# Appendix: Where the oxidant is consumed in the etching of InAs by citric acid and peroxide

The Faradaic description of III-V etching uses one number, $n$, for two purposes: it converts a current density into an etch rate, and it fixes the demand for oxidant. The second use contains an additional assumption, namely that the dissolved product takes up no further oxidant. This appendix drops that assumption for InAs dissolving as In(III) and As(III). The etch rate at a given current density is unchanged, while the peroxide demand rises from 3 towards 4 molecules per formula unit.

## Conventions and the uncorrected result

Let $j>0$ be the anodic partial current density at the dissolving face, $F$ the Faraday constant, $M$ the molar mass and $\rho$ the density of the compound. Let $n$ be the number of holes consumed at the surface per formula unit. The amount dissolved per area and time is $j/(nF)$. Multiplication by the molar volume $M/\rho$ gives the etch rate

$$R=\frac{jM}{nF\rho}.$$

For dissolution to As(III) in acid, the surface reaction is

$$\mathrm{InAs}+3\,\mathrm{H_2O}+6\,h^+\rightarrow \mathrm{In^{3+}}+\mathrm{H_3AsO_3}+3\,\mathrm{H^+}.$$

Indium is written as the free ion. Its binding by citrate transfers no electrons and leaves the hole count unchanged. Each peroxide molecule supplies two holes:

$$\mathrm{H_2O_2}+2\,\mathrm{H^+}\rightarrow 2\,\mathrm{H_2O}+2\,h^+.$$

At open circuit no external current flows. With peroxide reduction as the sole cathodic process, all holes used in dissolution come from peroxide. The sum of the two processes is

$$\mathrm{InAs}+3\,\mathrm{H_2O_2}+3\,\mathrm{H^+}\rightarrow \mathrm{In^{3+}}+\mathrm{H_3AsO_3}+3\,\mathrm{H_2O}.$$

Thus $n=6$, and the surface consumes $n/2=3$ peroxide molecules per formula unit.

## Where the assumption enters

The etch rate follows from charge and mass balances at the surface. What happens to arsenic after it has left the surface does not appear in them.

The total oxidant demand is a balance over the whole bath. Let $\nu$ be the number of peroxide molecules consumed in the bath per dissolved formula unit. Setting $\nu=n/2$ equates consumption in the bath with consumption at the surface. This equality fails if As(III) reacts in solution according to

$$\mathrm{H_3AsO_3}+\mathrm{H_2O_2}\rightarrow\mathrm{H_3AsO_4}+\mathrm{H_2O}.$$

This step transfers two electrons directly from As(III) to peroxide. They do not pass through the semiconductor surface and do not contribute to $j$. If a fraction $P$ of the dissolved arsenic has taken this step, then

$$\nu=3+P,\qquad 0\le P\le 1.$$

The task is therefore to find $P$.

## The first correction

Consider a well-mixed bath of constant volume $V$ in contact with an etched area $A$. The current density is constant during the etch time $t$. The solution reaction is irreversible, with rate $k c a$, where $c$ and $a$ are the concentrations of peroxide and As(III). Peroxide has no other loss. Its concentration is first held at the initial value $c_0$; the effect of its fall is bounded below.

With $g=jA/(6FV)$ and $\kappa=kc_0$, the balance of As(III) is

$$\frac{da}{dt}=g-\kappa a,\qquad a(0)=0,$$

with the solution

$$a(t)=\frac{g}{\kappa}\left(1-e^{-\kappa t}\right).$$

The total concentration of dissolved arsenic is $gt$. The converted fraction is one minus the fraction still present as As(III). In terms of $\tau=\kappa t$,

$$P(\tau)=1-\frac{a(t)}{gt}=1-\frac{1-e^{-\tau}}{\tau}.$$

The same result can be written as an average over the ages of the dissolved arsenic. At constant current, the ages at the end of the etch are spread uniformly between 0 and $t$. Arsenic of age $ut$ has been converted to the fraction $1-e^{-\tau u}$, so

$$P(\tau)=\int_0^1\left(1-e^{-\tau u}\right)du.$$

For $x\ge0$ the inequalities $x-x^2/2\le 1-e^{-x}\le x$ hold. Inserting $x=\tau u$ and integrating gives

$$\frac{\tau}{2}-\frac{\tau^2}{6}\le P(\tau)\le\frac{\tau}{2}.$$

The first correction to the oxidant demand is therefore

$$\nu=3+\frac{kc_0t}{2}+O(\tau^2).$$

The factor $1/2$ comes from the mean age of the arsenic, which is half the etch time. The rate $g$ has cancelled: at constant peroxide concentration, the demand per formula unit depends on neither the current density, the area nor the bath volume.

## The fall in peroxide concentration

The calculation above kept $c=c_0$. A bound on the resulting error follows from stoichiometry. Each dissolved formula unit consumes at most 4 peroxide molecules, so throughout the process $c\ge c_0(1-\beta)$ with

$$\beta=\frac{4gt}{c_0}=\frac{2jAt}{3FVc_0}.$$

For arsenic of age $s$, the exponent that governs conversion is the integral of $kc$ over that age. It lies between $(1-\beta)\kappa s$ and $\kappa s$. Since the slope of $e^{-x}$ has magnitude at most 1 for $x\ge0$, the converted fraction is lowered by at most $\beta\kappa s$. Averaging over ages gives

$$0\le P(\tau)-P_{\text{depleting}}\le\frac{\beta\tau}{2}.$$

## Size of the correction in a model bath

The model compound has the composition InAs. The atomic masses 114.818 amu for indium and 74.922 amu for arsenic give $M$ = 189.74 g/mol. The density is assumed to be 5.7 g/cm³, and the anodic partial current density is assumed to be 20 A/m². With $n=6$ the etch rate is 1.15 nm/s.

The bath has a volume of 500 cm³ and an initial peroxide concentration of 1000 mol/m³. The etched area is 100 cm². The rate constant of the solution reaction is assumed to be 5 × 10⁻⁶ m³/(mol s), which gives $\kappa$ = 0.00500 s⁻¹. The following values describe this model; their dependence on the assumed rate constant enters through $\tau$.

| Etch time (s) | $\tau$ | First correction $\tau/2$ | $P(\tau)$ | Demand $\nu$ |
|---:|---:|---:|---:|---:|
| 20 | 0.100 | 0.0500 | 0.0484 | 3.048 |
| 60 | 0.300 | 0.150 | 0.136 | 3.136 |
| 180 | 0.900 | 0.450 | 0.341 | 3.341 |

For the etch of 60 s, the first correction raises the demand by 5 percent relative to 3. The full expression for $P$ gives 4.54 percent. The difference between these two values comes from the terms of order $\tau^2$ and higher.

The first correction stays close to the full demand only for short etches; it then rises too steeply and passes the upper limit of 4 at 400 s, while the full result bends over and remains below that limit. The curves show $\nu$ at the end of the etch as a function of the etch time, with the peroxide concentration held at $c_0$ and $\kappa$ = 0.00500 s⁻¹.

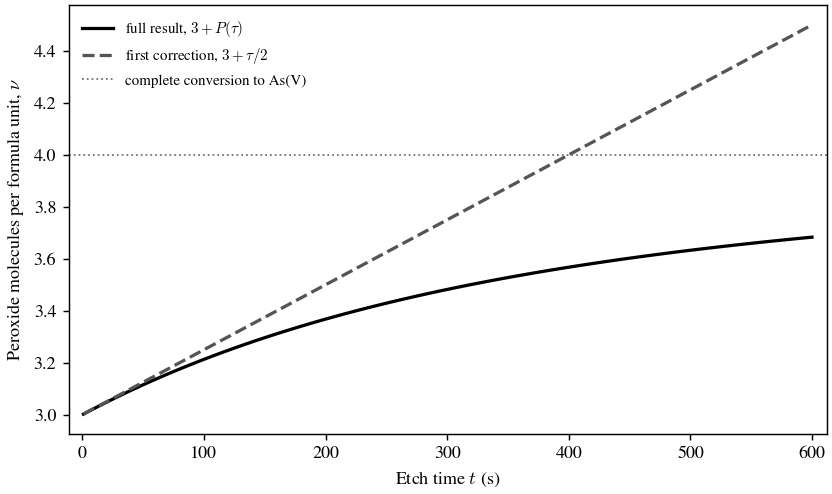

In this etch, 2.07 × 10⁻⁵ mol of the compound dissolves and 6.50 × 10⁻⁵ mol of peroxide is consumed. The depletion parameter is $\beta$ = 1.66 × 10⁻⁴. The fall in peroxide concentration therefore lowers $P$ by at most 2.49 × 10⁻⁵, which is less than one thousandth of $P$ itself.

## Demand after the etch has ended

The surface reaction stops when the sample is removed, but As(III) in the bath continues to consume peroxide. After a further holding time $t_h$, at constant $c_0$, the unconverted fraction has decreased by the factor $e^{-\kappa t_h}$. Hence

$$\nu(t,t_h)=4-e^{-\kappa t_h}\,\frac{1-e^{-\kappa t}}{\kappa t}.$$

For $t_h=0$ this returns $\nu=3+P(\tau)$. For $t_h\to\infty$ it tends to 4. Holding the model bath for 600 s after the etch of 60 s raises the demand to 3.96 peroxide molecules per formula unit. The age argument also bounds the effect of depletion here: the demand is lowered by at most $\beta(\tau/2+\kappa t_h)$, which is 5.22 × 10⁻⁴.

The late-time demand of 4 equals the demand for dissolution directly to As(V), for which $n=8$. The etch rate at the same $j$ nevertheless remains that for $n=6$, because the last two electrons were transferred in solution.

## Consequence for the hole number

Suppose that a hole number is inferred from the total peroxide consumption by setting $n_{\text{app}}=2\nu$. Its use in the rate formula gives

$$R_{\text{app}}=\frac{jM}{2\nu F\rho}=\frac{3}{\nu}R.$$

Immediately after the etch of 60 s, the model gives $n_{\text{app}}$ = 6.27 and an inferred rate of 1.10 nm/s. After the holding time, the inferred rate is 0.872 nm/s. The actual rate during the etch was 1.15 nm/s in both cases.

The location of the second oxidation can be separated from its extent. Let a fraction $x$ of the arsenic leave the surface as As(V), and let the remaining fraction $1-x$ leave as As(III). With $x$ constant during the etch, the mean hole number and the total demand are

$$n=6+2x,\qquad \nu=3+x+(1-x)P(\tau).$$

The first correction from the solution reaction is now $(1-x)\tau/2$. It vanishes for $x=1$, since no As(III) is then released. The etch rate depends on $x$ but not on $P$:

$$R=\frac{jM}{(6+2x)F\rho}.$$

A measurement of peroxide consumption alone thus gives one equation for the two unknowns $x$ and $P$. Knowledge of $R$, $j$, $M$ and $\rho$ fixes $n$ and hence $x$; for $x<1$, the peroxide consumption then fixes $P$. The two uses of the hole number are reconciled by assigning $n$ to the surface balance and $\nu$ to the bath balance, with $\nu=n/2$ when the dissolved products consume no peroxide.